\section*{Catalyst bed depth under pore-diffusion control}

\subsection*{Model and conventions}

A dilute gas A is hydrolysed in a packed bed of porous spheres of radius $a$. The results hold under these premises.
\begin{enumerate}
\item The state is steady and the gas ideal. Temperature $T$ and pressure are uniform over bed and pellets.
\item Water is in excess and its concentration is taken as constant. The reaction is irreversible and first order in A, with rate $kc$ per unit pellet volume (solid plus pores). Here $c$ is the concentration of A in the pore gas; the uniform rate constant $k$ includes the water concentration.
\item The flux of A per unit total cross-section of a pellet is $-D_e\nabla c$, with uniform effective diffusivity $D_e$.
\item There is no film resistance: at the pellet surface $c$ equals the local bulk concentration $c_b$, taken as uniform around each pellet.
\item The gas moves in plug flow, without axial dispersion, at constant superficial velocity $u$ (volume flow at bed conditions divided by the empty cross-section). The void fraction $\varepsilon$ between the pellets is uniform and excludes their pores.
\end{enumerate}

\subsection*{Problem 1. Concentration inside a pellet}

Find $c(r)$ in one pellet and identify the length over which A penetrates.

\paragraph{Solution.}
In each spherical shell, net diffusive inflow equals consumption:
\begin{equation}
\frac{D_e}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=kc,
\qquad c(a)=c_b,\qquad c(0)\ \text{finite}.
\end{equation}
Put $x=r/a$ and $\psi=c/c_b$. Define the length $\delta$ and the Thiele modulus $\phi$, based on the radius:
\begin{equation}
\delta=\sqrt{\frac{D_e}{k}},\qquad
\phi=\frac{a}{\delta}=a\sqrt{\frac{k}{D_e}}.
\label{eq:phi}
\end{equation}
The balance becomes $\psi''+2\psi'/x=\phi^2\psi$. Substituting $w=x\psi$ gives $w''=\phi^2w$, so $w=C_1\sinh\phi x+C_2\cosh\phi x$. A finite centre value requires $C_2=0$, and $\psi(1)=1$ fixes $C_1=1/\sinh\phi$:
\begin{equation}
\psi(x)=\frac{\sinh\phi x}{x\sinh\phi},\qquad
\psi(0)=\frac{\phi}{\sinh\phi}.
\label{eq:profile}
\end{equation}
In terms of the depth $y=a-r$ below the surface,
\begin{equation}
\psi=\frac{a}{r}\,e^{-y/\delta}\,\frac{1-e^{-2r/\delta}}{1-e^{-2\phi}}.
\end{equation}
For $\phi\gg1$ and $y\ll a$ this reduces to $e^{-y/\delta}$. Thus $\delta$ is the penetration depth.

\subsection*{Problem 2. Effectiveness factor}

Define $\eta$ as the pellet's consumption of A divided by the consumption it would have with $c=c_b$ throughout. Find $\eta(\phi)$ and its two limits.

\paragraph{Solution.}
The consumption $W$ equals the inflow through the surface. From \eqref{eq:profile}, $\psi'(1)=\phi\coth\phi-1$, so
\begin{equation}
W=4\pi a^2D_e\left.\frac{dc}{dr}\right|_{a}
=4\pi aD_ec_b\,(\phi\coth\phi-1).
\end{equation}
Divide by $\tfrac43\pi a^3kc_b$ and use \eqref{eq:phi}:
\begin{equation}
\eta=\frac{3(\phi\coth\phi-1)}{\phi^2}.
\label{eq:eta}
\end{equation}
The volume average $3\int_0^1\psi x^2\,dx$ gives the same expression, since $\int_0^1x\sinh\phi x\,dx=(\phi\cosh\phi-\sinh\phi)/\phi^2$.

Small $\phi$: the series $\phi\coth\phi=1+\phi^2/3-\phi^4/45+\dots$ gives
\begin{equation}
\eta=1-\frac{\phi^2}{15}+O(\phi^4).
\label{eq:small}
\end{equation}
The whole pellet works. This is kinetic control.

Large $\phi$: write $\coth\phi=1+2/(e^{2\phi}-1)$. Because $e^{2\phi}-1>2\phi$, we have $1<\coth\phi<1+1/\phi$, and hence
\begin{equation}
\frac{3}{\phi}\left(1-\frac1\phi\right)<\eta<\frac{3}{\phi}.
\label{eq:bounds}
\end{equation}
So $\eta\simeq3/\phi$ for $\phi\gg1$. This is pore-diffusion control.

\subsection*{Problem 3. Depth of the bed}

Find the depth $L$ that lets a fraction $p$ of the incoming A pass. The destruction efficiency is $1-p$.

\paragraph{Solution.}
Let $z$ be the distance from the inlet. Pellets fill a fraction $1-\varepsilon$ of the bed, so the consumption per unit bed volume is $(1-\varepsilon)\eta kc_b$. The flow of A per unit bed cross-section is $uc_b$. A slice $dz$ gives
\begin{equation}
u\frac{dc_b}{dz}=-(1-\varepsilon)\,\eta k\,c_b.
\end{equation}
The modulus $\phi$ does not contain $c_b$, so $\eta$ is the same at every $z$. Integration yields
\begin{equation}
c_b(z)=c_b(0)\,e^{-z/H},\qquad
H=\frac{u}{(1-\varepsilon)\eta k}.
\label{eq:decay}
\end{equation}
Setting $c_b(L)/c_b(0)=p$,
\begin{equation}
\boxed{L=\frac{u\ln(1/p)}{(1-\varepsilon)\,\eta k}}
\label{eq:L}
\end{equation}
The depth is independent of the inlet concentration of A. Each further tenfold reduction of $p$ adds $H\ln10$.

A design that takes $\eta=1$ has the depth
\begin{equation}
L_0=\frac{u\ln(1/p)}{(1-\varepsilon)k}=\eta L.
\label{eq:L0}
\end{equation}
By \eqref{eq:decay}, such a bed passes the fraction $e^{-L_0/H}=p^{\eta}$ instead of $p$.

\subsection*{Problem 4. Dependence on pellet size}

Hold $u$, $p$, $\varepsilon$, $k$ and $D_e$ fixed. Find the large-$\phi$ form of $L$, bound its error, and find the local exponent $m=d\ln L/d\ln a$ at any $\phi$.

\paragraph{Solution.}
Insert $\eta=3/\phi$ into \eqref{eq:L}:
\begin{equation}
L_\infty=\frac{u\,a\ln(1/p)}{3(1-\varepsilon)\sqrt{kD_e}}.
\label{eq:Linf}
\end{equation}
This depth is proportional to $a$. The outer pellet area per unit bed volume is $S=3(1-\varepsilon)/a$, and $\sqrt{kD_e}=k\delta$, so $L_\infty=u\ln(1/p)/(Sk\delta)$. The bed acts as if a skin of thickness $\delta$ on each pellet reacted at the bulk concentration.

Since $L/L_\infty=3/(\phi\eta)$, the bounds \eqref{eq:bounds} give
\begin{equation}
1<\frac{L}{L_\infty}<\frac{\phi}{\phi-1}\qquad(\phi>1).
\label{eq:Lbounds}
\end{equation}
The limiting form therefore underestimates the depth, by less than a fraction $1/\phi$ of $L$.

At general $\phi$, use $L\propto1/\eta$ and $\phi\propto a$, and differentiate \eqref{eq:eta}:
\begin{equation}
m=-\frac{d\ln\eta}{d\ln\phi}
=2-\frac{\phi\coth\phi-\phi^2/\sinh^2\phi}{\phi\coth\phi-1}.
\label{eq:m}
\end{equation}
For $\phi\to0$, \eqref{eq:small} gives $m\simeq2\phi^2/15\to0$: pellet size drops out. For $\phi\to\infty$ the fraction in \eqref{eq:m} tends to 1, so $m\to1$.

\subsection*{Problem 5. Apparent activation energy}

At fixed pressure and feed composition let $k\propto e^{-E/RT}$ and $D_e\propto T^n$, with constant $E$ and $n$ and gas constant $R$. Find
\begin{equation}
E_{\mathrm{app}}=RT^2\,\frac{d\ln(\eta k)}{dT},
\end{equation}
and the temperature dependence of $L$.

\paragraph{Solution.}
Define $E_D=RT^2\,d\ln D_e/dT=nRT$. From \eqref{eq:phi},
\begin{equation}
RT^2\,\frac{d\ln\phi}{dT}=\frac{E-E_D}{2}.
\end{equation}
The chain rule with \eqref{eq:m} gives $RT^2\,d\ln\eta/dT=-m(E-E_D)/2$. Adding the contribution $E$ of $k$,
\begin{equation}
E_{\mathrm{app}}=\left(1-\frac m2\right)E+\frac m2\,E_D.
\label{eq:Eapp}
\end{equation}
Kinetic control ($m\to0$) returns $E$. Pore-diffusion control ($m\to1$) gives
\begin{equation}
E_{\mathrm{app}}\to\frac{E+E_D}{2},
\label{eq:Elim}
\end{equation}
which is about $E/2$ when $|E_D|\ll E$. The half comes from the square root in $\eta k\simeq3\sqrt{kD_e}/a$.

At fixed $u$, \eqref{eq:L} gives $RT^2\,d\ln L/dT=-E_{\mathrm{app}}$. At fixed molar feed, pressure and cross-section, the ideal-gas law makes $u\propto T$, so
\begin{equation}
RT^2\,\frac{d\ln L}{dT}=RT-E_{\mathrm{app}}.
\label{eq:LT}
\end{equation}

\subsection*{Problem 6. CF$_4$ abatement on alumina-based pellets}

Dilute CF$_4$ is hydrolysed in excess steam,
\begin{equation}
\mathrm{CF_4+2\,H_2O\longrightarrow CO_2+4\,HF},
\end{equation}
on alumina-based spheres of diameter $2a=$ 3 mm at 1000 K. The superficial velocity is 0.2 m/s and the target is $p=$ 0.01.

Treat the bed as a model system obeying the premises above, with these assumed parameters: $k=$ 20 s$^{-1}$ and $D_e=$ 0.5 mm$^2$/s at this temperature, $\varepsilon=$ 0.4, $E=$ 150 kJ/mol and $n=$ 0.5. All results below belong to this model, not to a particular catalyst.
\begin{enumerate}
\item[(a)] Find $\phi$, $\eta$ and $L$.
\item[(b)] Assess the shortcuts $\eta=1$ and $\eta=3/\phi$.
\item[(c)] Halve and double the pellet diameter.
\item[(d)] Find $E_{\mathrm{app}}$, and the depth needed at 1050 K with the same molar feed, pressure and cross-section.
\end{enumerate}

\paragraph{Solution.}
(a) The radius is 1.5 mm and the penetration depth is 0.158 mm, so $\phi=$ 9.49. By \eqref{eq:profile}, the CF$_4$ concentration at the pellet centre is 0.14\,\% of the bulk value. Equation \eqref{eq:eta} gives $\eta=$ 0.283, so $\eta k=$ 5.66 s$^{-1}$.

The decay length \eqref{eq:decay} is $H=$ 5.89 cm. With $\ln(1/p)=$ 4.61, the required depth is $L=$ 27.1 cm. Each further tenfold reduction of the outlet CF$_4$ adds 13.6 cm.

(b) Taking $\eta=1$ gives $L_0=$ 7.68 cm by \eqref{eq:L0}. That bed destroys 73\,\% of the CF$_4$ instead of 99\,\%. Taking $\eta=3/\phi$ gives $L_\infty=$ 24.3 cm by \eqref{eq:Linf}. This is 11\,\% short of $L$, on the side that \eqref{eq:Lbounds} requires.

(c) Evaluate \eqref{eq:eta}, \eqref{eq:m} and \eqref{eq:L} at each size:
\begin{center}
\begin{tabular}{ccccc}
\hline
$2a$ (mm) & $\phi$ & $\eta$ & $m$ & $L$ (cm)\\
\hline
1.5 & 4.74 & 0.499 & 0.735 & 15.4\\
3.0 & 9.49 & 0.283 & 0.882 & 27.1\\
6.0 & 19.0 & 0.150 & 0.944 & 51.2\\
\hline
\end{tabular}
\end{center}
Halving the diameter multiplies the depth by 0.567, and doubling it by 1.89. The large-$\phi$ limits of these factors are $1/2$ and 2. Down the table, $m$ rises towards 1.

How far can smaller pellets shorten the bed? The figure shows $L$ against $2a$ on logarithmic axes, where its slope is $m$, with $u$, $p$, $\varepsilon$, $k$ and $D_e$ held at their values for 1000 K: large pellets follow $L_\infty\propto a$, but for small ones the depth levels off at $L_0=$ 7.68 cm. The two limiting forms cross at $\phi=3$, or $2a=$ 0.95 mm, where $L$ is only 1.5 times $L_0$, so further size reduction gains little.

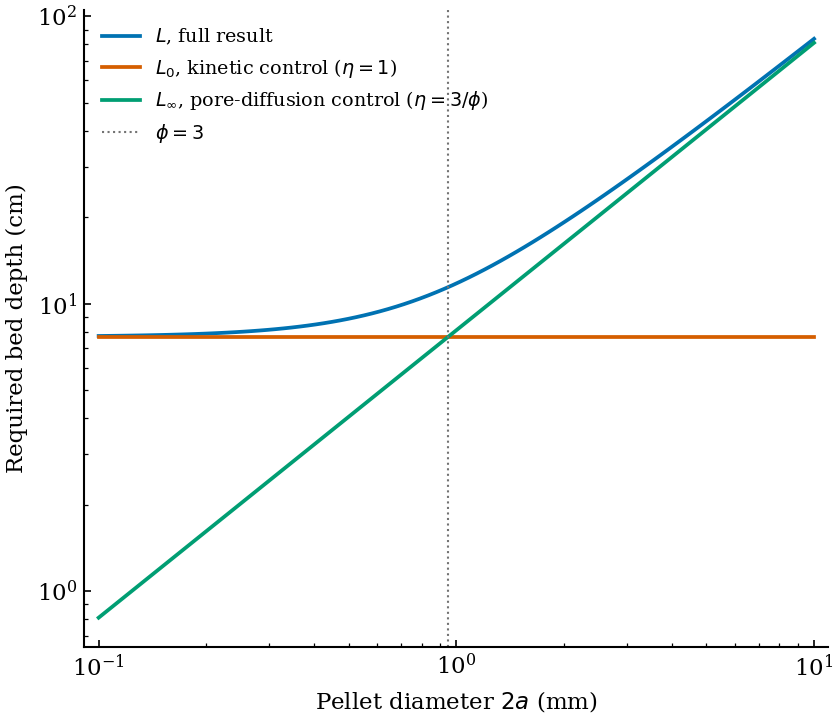

(d) Here $E_D=$ 4.16 kJ/mol and $m=$ 0.882, so \eqref{eq:Eapp} gives $E_{\mathrm{app}}=$ 85.7 kJ/mol, or 0.57 of $E$. Because $m<1$, this lies above the limit \eqref{eq:Elim} of 77.1 kJ/mol. By \eqref{eq:LT}, the required depth initially falls by 0.93\,\% per kelvin.

At 1050 K the rate constant is larger by a factor of 2.36, the diffusivity is 0.512 mm$^2$/s and the velocity is 0.210 m/s. The modulus rises to 14.4 and $\eta$ falls to 0.194, which offsets part of the gain in $k$. With $\eta$ unchanged, the depth would drop to 12.1 cm. With the new $\eta$, equation \eqref{eq:L} gives 17.6 cm at 1050 K, against 27.1 cm at 1000 K.